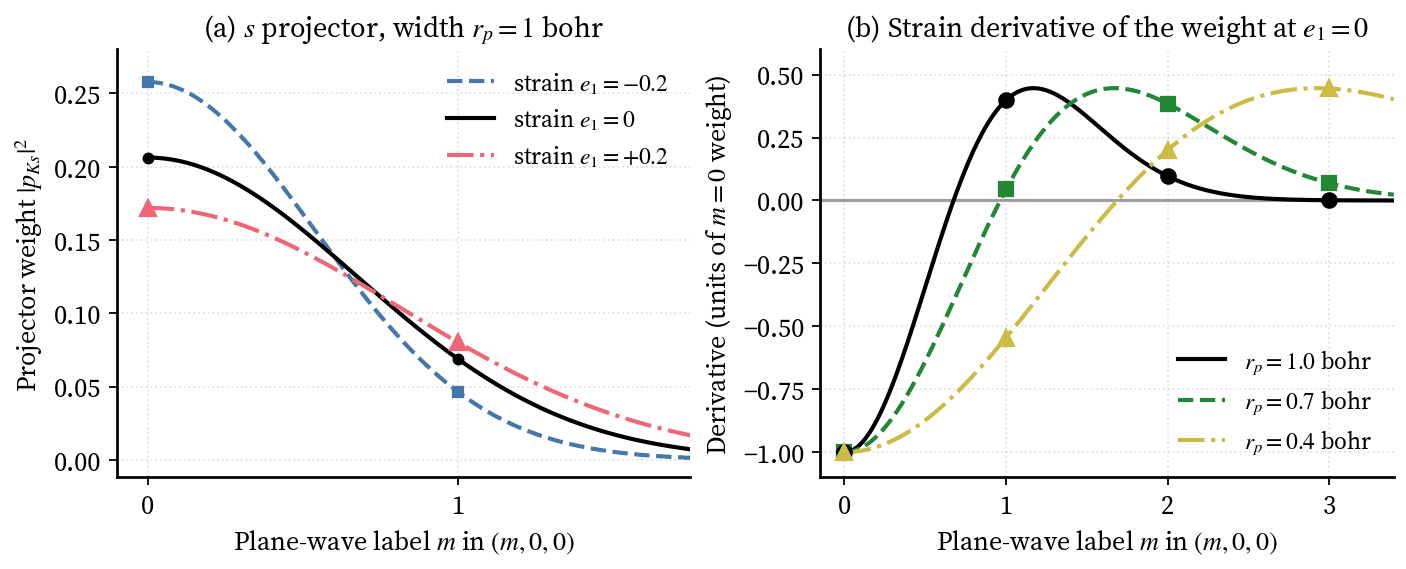

Measure a plane wave in a periodic box at a single point and you find the density $1/\Omega$, with $\Omega$ the box volume, whatever the wavelength. Stretch the box by a fraction $e_1$ along $x$ and every wave is diluted by the same factor, $1/(1+e_1)$.

The projector augmented-wave (PAW) method measures waves with a probe of finite size. A projector sits on an atom and keeps its shape when the cell is strained. Here it is a model Gaussian of width $r_p$ in a cubic cell of side 6 bohr. The wave labelled $m$ keeps its label, so its wave number $K=2\pi m/[6(1+e_1)]$ (in bohr$^{-1}$) falls as the cell stretches.

**What carries over.** At $m=0$ the wave is uniform, and the probe's size doesn't matter. In panel (a), going from the black marker to the blue one raises the weight from about 0.206 to 0.258, a factor of $1.25=1/0.8$. That is pure dilution run backwards. In panel (b) all three widths therefore start from the same point.

**What changes.** At $m=1$ in panel (a), the three markers stand in the opposite order. The weight is proportional to

$$\frac{1}{\Omega}\,e^{-K^2r_p^2},$$

so stretching does two things: it dilutes the wave, and it lengthens the wavelength, so that less of the wave cancels across the Gaussian. The relative change per unit strain at $e_1=0$ is $2K^2r_p^2-1$. The two effects balance at $Kr_p=1/\sqrt2$, where the curves in (b) cross zero.

**What the width setting does.** The balance fixes the product $m\,r_p$. The black curve ($r_p=1$ bohr) crosses zero near $m=0.68$, so the yellow one should cross near $0.68/0.4=1.7$, and it does. Only whole-number $m$ are real waves in this cell, and the green curve happens to cross very close to one of them. To first order, that wave's weight hardly notices the strain.

Shrinking $r_p$ pushes the crossing to ever larger $m$. At any fixed $m$ the curve then sinks towards $-1$, and the point probe is recovered. The price is reach: at $m=3$ the black marker has died away, while the yellow one is near its maximum. A narrow projector needs more plane waves.

**What this means for the algorithm.** A strain calculation can hold the plane-wave coefficients of an orbital fixed while the cell deforms. With point probes, one common factor would update all the weights. With finite projectors, the code must differentiate each plane wave's projection separately, because some weights grow while others shrink. PAW also uses these projections to normalise its orbitals, so frozen coefficients generally no longer give the right electron count, and the orbitals must be corrected for it.